\section*{Direct ion transmission to the bottom of a long trench}

\paragraph{What is being counted.}
The direct transmission $\eta$ is the number of ions that reach the floor of a trench without touching a sidewall, divided by the number that cross its mouth in the same time. For a trench of depth-to-width ratio $A$, and ions of axial energy $E$ and transverse temperature $T_i$, the comments below establish
\begin{equation}\label{eq:result}
\eta(q)=\mathrm{erf}\left(\frac{1}{\sqrt{2}\,q}\right)-q\sqrt{\frac{2}{\pi}}\left[1-e^{-1/(2q^2)}\right],
\qquad q=A\sqrt{\frac{T_i}{2E}} .
\end{equation}
The temperature is in energy units, with Boltzmann's constant absorbed, and $\mathrm{erf}(a)=(2/\sqrt{\pi})\int_0^a e^{-b^2}\,db$.

\paragraph{The premises, which set the range of validity.}
The ions are classical, nonrelativistic particles of mass $M$. The $z$ axis points into the wafer along its normal.
\begin{enumerate}
\item The mouth lies at $z=0$, the floor at $z=h$, and the plane sidewalls at $x=0$ and $x=w$, so that $A=h/w$. ``Long'' means that the trench is unbounded along $y$.
\item Entry is uniform: the ion flux $\Gamma_0$ and the velocity distribution are steady and the same at every point of the mouth.
\item Every ion enters with the axial kinetic energy $E=Mv_z^2/2$. The transverse components $v_x$ and $v_y$ are Maxwellian at $T_i$, with zero mean.
\item Paths inside the trench are straight: there are no collisions and no fields, including fields from charge on the walls.
\item The sidewalls absorb every ion that touches them.
\end{enumerate}

\paragraph{Why a temperature survives the sheath.}
Let the sheath above the wafer be planar and collisionless, with its electric field along $z$ and no magnetic field. The transverse force is zero, so each ion keeps its $v_x$ and $v_y$. The equation of motion along $z$ contains neither component, so the final $v_z$ does not depend on them. A distribution that is a transverse Maxwellian times an axial factor at the sheath edge therefore keeps that form down to the mouth:
\begin{equation}\label{eq:f}
f=n\,g(v_x)\,g(v_y)\,\phi(v_z),
\qquad
g(v)=\sqrt{\frac{M}{2\pi T_i}}\,\exp\left(-\frac{Mv^2}{2T_i}\right).
\end{equation}
Here $n$ is the ion density and $\phi$ is the normalised axial distribution, which premise 3 concentrates at $v_z=\sqrt{2E/M}$. For such a sheath, $T_i$ is the transverse temperature at the sheath edge. The beam narrows in angle because $v_z$ grows while the transverse variance stays at $T_i/M$.

\paragraph{Why counting crossings leaves the Gaussian unchanged.}
Ions cross unit area of the mouth at the rate $v_z f\,d^3v$, so the average that defines $\eta$ carries the weight $v_z$. This weight does not involve $v_x$. Integrating over $v_y$ and $v_z$ with Eq.~\eqref{eq:f} gives
\begin{equation}\label{eq:flux}
d\Gamma=\Gamma_0\,g(v_x)\,dv_x,
\qquad
\Gamma_0=n\int_0^\infty v_z\,\phi(v_z)\,dv_z .
\end{equation}
The entering ions thus have the distribution $g(v_x)$. Integrating out $v_y$ loses nothing, because motion along an unbounded trench does not change the distance to either wall.

\paragraph{Where the factor 2 in $T_i/(2E)$ comes from.}
Define the slope of the path projected on the cross-section, $t=v_x/v_z$. With $v_z$ fixed, $t$ is a constant multiple of a Gaussian variable. Its probability density is $P(t)=v_z\,g(v_z t)$, or
\begin{equation}\label{eq:slope}
P(t)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-t^2/(2\sigma^2)},
\qquad
\sigma^2=\frac{T_i/M}{2E/M}=\frac{T_i}{2E}.
\end{equation}
The mass cancels, so species with equal $E$ and $T_i$ have the same slopes. Since $t$ is the tangent of the projected angle, no small-angle expansion has been made.

The polar angle $\theta$ from the wafer normal obeys $\tan^2\theta=(v_x^2+v_y^2)/v_z^2$, and hence $\langle\tan^2\theta\rangle=2\sigma^2=T_i/E$. Half of this mean square belongs to motion along the trench. Using $\sqrt{T_i/E}$ in place of $\sigma$ would make $q$ too large by the factor $\sqrt{2}$.

\paragraph{What $q$ measures.}
An ion entering at $x_0$ follows $x(z)=x_0+tz$ by premise 4. Measure lateral positions in units of the width, with $\xi_0=x_0/w$ at the mouth and $\xi=x(h)/w$ in the plane of the floor. Then
\begin{equation}\label{eq:shift}
\xi=\xi_0+s,\qquad s=At,\qquad
p(s)=\frac{1}{\sqrt{2\pi}\,q}\,e^{-s^2/(2q^2)},
\end{equation}
where the density $p(s)$ follows from Eq.~\eqref{eq:slope} by rescaling, and $q=A\sigma$. Thus $q$ is the root-mean-square sideways displacement over the full depth, in trench widths, that the ions would have if the walls were removed.

\paragraph{Why it suffices to check the two ends of the path.}
Because $x(z)$ is linear, its values lie between $x(0)$ and $x(h)$. If both ends are between the walls, so is the whole path. If the lower end is outside, the path has met a wall and the ion is lost by premise 5. Transmission is therefore equivalent to the two conditions $0<\xi_0<1$ and $0<\xi_0+s<1$.

For $0\le s<1$ the successful entry points fill $0<\xi_0<1-s$. For $-1<s<0$ they fill $|s|<\xi_0<1$. For $|s|\ge1$ there are none. By premise 2, $\xi_0$ is uniform on the unit interval and independent of $s$, so the probability of passage at given $s$ is the length of the successful interval:
\begin{equation}\label{eq:triangle}
K(s)=\max\left(0,\,1-|s|\right).
\end{equation}

\paragraph{The integral, written out.}
Average $K$ over the displacements. Both $K$ and $p$ are even, so
\begin{equation}\label{eq:average}
\eta=\int_{-\infty}^{\infty}K(s)\,p(s)\,ds
=\frac{2}{\sqrt{2\pi}\,q}\int_0^1(1-s)\,e^{-s^2/(2q^2)}\,ds .
\end{equation}
In the part that comes from the 1 in $1-s$, substitute $b=s/(\sqrt{2}\,q)$:
\begin{equation}\label{eq:first}
\eta_1=2\int_0^1p(s)\,ds
=\frac{2}{\sqrt{\pi}}\int_0^{1/(\sqrt{2}\,q)}e^{-b^2}\,db
=\mathrm{erf}\left(\frac{1}{\sqrt{2}\,q}\right).
\end{equation}
In the other part, $s\,e^{-s^2/(2q^2)}$ has the antiderivative $-q^2e^{-s^2/(2q^2)}$, which gives
\begin{equation}\label{eq:second}
\eta_2=2\int_0^1s\,p(s)\,ds
=q\sqrt{\frac{2}{\pi}}\left[1-e^{-1/(2q^2)}\right].
\end{equation}
The difference $\eta=\eta_1-\eta_2$ is Eq.~\eqref{eq:result}.

Each term counts a definite group of ions. The fraction $\eta_1$ has $|t|<1/A$, a direction that fits through the trench from some entry point. The fraction $\eta_2$ has such a direction but enters too close to the wall toward which it moves. An acceptance angle by itself therefore overcounts the transmission by $\eta_2$.

\paragraph{The result is an average over the floor.}
The direct flux at a point $\xi$ of the floor collects contributions from all entry points. Relative to $\Gamma_0$ it is
\begin{equation}\label{eq:profile}
j(\xi)=\int_0^1p(\xi-\xi_0)\,d\xi_0
=\frac12\left[\mathrm{erf}\left(\frac{\xi}{\sqrt{2}\,q}\right)+\mathrm{erf}\left(\frac{1-\xi}{\sqrt{2}\,q}\right)\right].
\end{equation}
Integrating $j$ over $0<\xi<1$ counts the same pairs of end points as Eq.~\eqref{eq:average}, so the mean of $j$ is $\eta$. The derivative $p(\xi)-p(1-\xi)$ is positive for $\xi<1/2$ and negative for $\xi>1/2$. The flux therefore peaks at the centre, where $j=\mathrm{erf}[1/(2\sqrt{2}\,q)]$, and is lowest at the corners, where $j=\eta_1/2$.

\paragraph{Where the missing ions go.}
A strip of height $dz$ at depth $z$ on the wall $x=w$ receives the ions of slope $t>0$ that crossed the mouth in a strip of width $t\,dz$ at $x_0=w-zt$. That strip lies within the mouth when $t<w/z$. The flux per unit wall area is then
\begin{equation}\label{eq:wall}
\Gamma_w(z)=\Gamma_0\int_0^{w/z}t\,P(t)\,dt
=\frac{\Gamma_0\,\sigma}{\sqrt{2\pi}}\left[1-e^{-w^2/(2\sigma^2z^2)}\right].
\end{equation}
The opposite wall receives the same. With $u=\sigma z/w$, the fraction absorbed on both is
\begin{equation}\label{eq:loss}
L=\frac{2}{\Gamma_0w}\int_0^h\Gamma_w\,dz
=\sqrt{\frac{2}{\pi}}\int_0^q\left[1-e^{-1/(2u^2)}\right]du .
\end{equation}
To compare this with Eq.~\eqref{eq:result}, differentiate the latter. The error function contributes $-\sqrt{2/\pi}\,q^{-2}e^{-1/(2q^2)}$, and the derivative of the exponential in the second term cancels it. What remains is
\begin{equation}\label{eq:derivative}
\frac{d\eta}{dq}=-\sqrt{\frac{2}{\pi}}\left[1-e^{-1/(2q^2)}\right]<0 .
\end{equation}
As $q\to0$, $\eta_1\to1$ and $\eta_2\to0$. Integrating Eq.~\eqref{eq:derivative} from zero thus gives $\eta=1-L$: the separate counts on the floor and on the walls add up to the entering ions.

\paragraph{The two limits, with bounds.}
In Eq.~\eqref{eq:loss} the exponential is positive and increases with $u$. Its integral lies between zero and $q$ times its final value, so
\begin{equation}\label{eq:small}
0<\eta-\left(1-\sqrt{\frac{2}{\pi}}\,q\right)<\sqrt{\frac{2}{\pi}}\,q\,e^{-1/(2q^2)} .
\end{equation}
For small $q$ the loss is linear in $q$. It approaches the mean displacement $\langle|s|\rangle=\sqrt{2/\pi}\,q$, which is the mean width of the strip of entry points shadowed by a wall.

For large $q$, insert $1-a<e^{-a}<1$, valid for $a>0$, into Eq.~\eqref{eq:average}. With $\int_0^1(1-s)\,ds=1/2$ and $\int_0^1(1-s)s^2\,ds=1/12$,
\begin{equation}\label{eq:large}
\frac{1}{\sqrt{2\pi}\,q}\left(1-\frac{1}{12q^2}\right)<\eta<\frac{1}{\sqrt{2\pi}\,q} .
\end{equation}
The transmission of a very deep trench therefore falls as $1/A$, with $\eta\simeq A^{-1}\sqrt{E/(\pi T_i)}$.

Compared with its two limiting forms, which the figure cuts off at 0 and 1, the full $\eta(q)$ leaves the linear law from above and approaches the $1/q$ law from below. The acceptance-angle estimate $\eta_1$ lies above $\eta$ throughout and tends to twice the true transmission at large $q$. The vertical line marks the slit worked out below, whose $q$ = 0.566 lies where $\eta$ has begun to depart from the linear law.

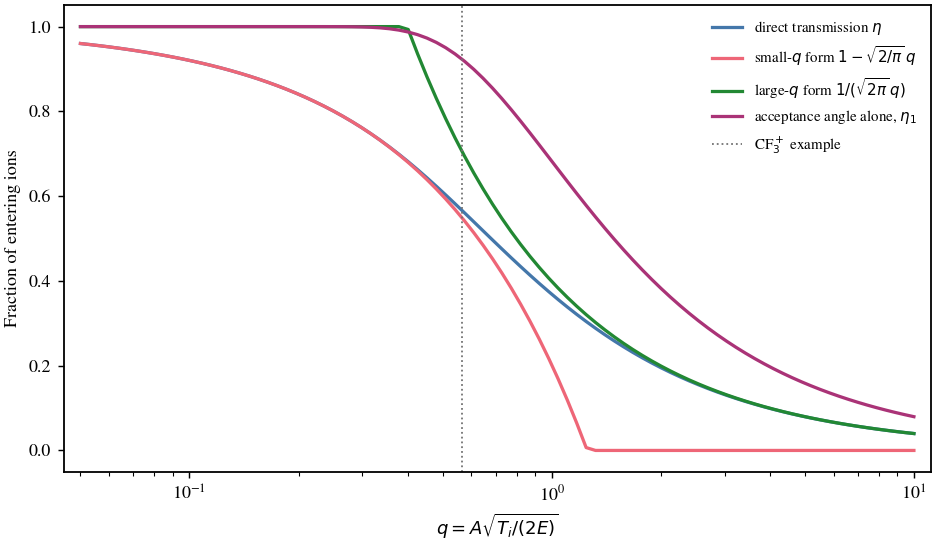

\paragraph{What a prescribed transmission costs.}
By Eqs.~\eqref{eq:derivative}--\eqref{eq:large}, $\eta$ decreases strictly from 1 to 0. A target $\eta_*$ between these values thus has a single root $q_*$ of $\eta(q_*)=\eta_*$, and the target is met when $q\le q_*$, that is, when
\begin{equation}\label{eq:design}
E\ge\frac{A^2\,T_i}{2q_*^2}.
\end{equation}
Keeping the transmission while doubling $A$ takes four times the ratio $E/T_i$.

\paragraph{Numbers for CF$_3^+$ in an oxide slit.}
Take CF$_3^+$ ions of mass 69 amu entering a slit with $A$ = 80 at $E$ = 3000 eV, with an assumed transverse temperature $T_i$ = 0.3 eV. The oxide walls are modelled as uncharged and absorbing, and the values below belong to this model.

The axial speed is 91.6 km/s and the root-mean-square of $v_x$ is 0.648 km/s. Their ratio gives $1/\sigma$ = 141. The slope $\sigma$ corresponds to a projected angle of 0.405 degrees, while the limiting slope $1/A$ corresponds to 0.716 degrees. Hence $q$ = 0.566.

Equation~\eqref{eq:first} gives $\eta_1$ = 0.923 for the ions whose direction fits, and Eq.~\eqref{eq:second} removes $\eta_2$ = 0.357 because of their entry points. The directly transmitted fraction is $\eta$ = 0.566, and the sidewalls absorb $L$ = 0.434. By Eq.~\eqref{eq:profile}, the direct flux on the floor is 0.623 of the entering flux at the centre and 0.461 of it at the corners.

A target of $\eta_*$ = 0.75 has the root $q_*$ = 0.313. At the present ion energy it is met up to $A$ = 44.3. For the slit with $A$ = 80, Eq.~\eqref{eq:design} requires an ion energy of at least 9.77 keV.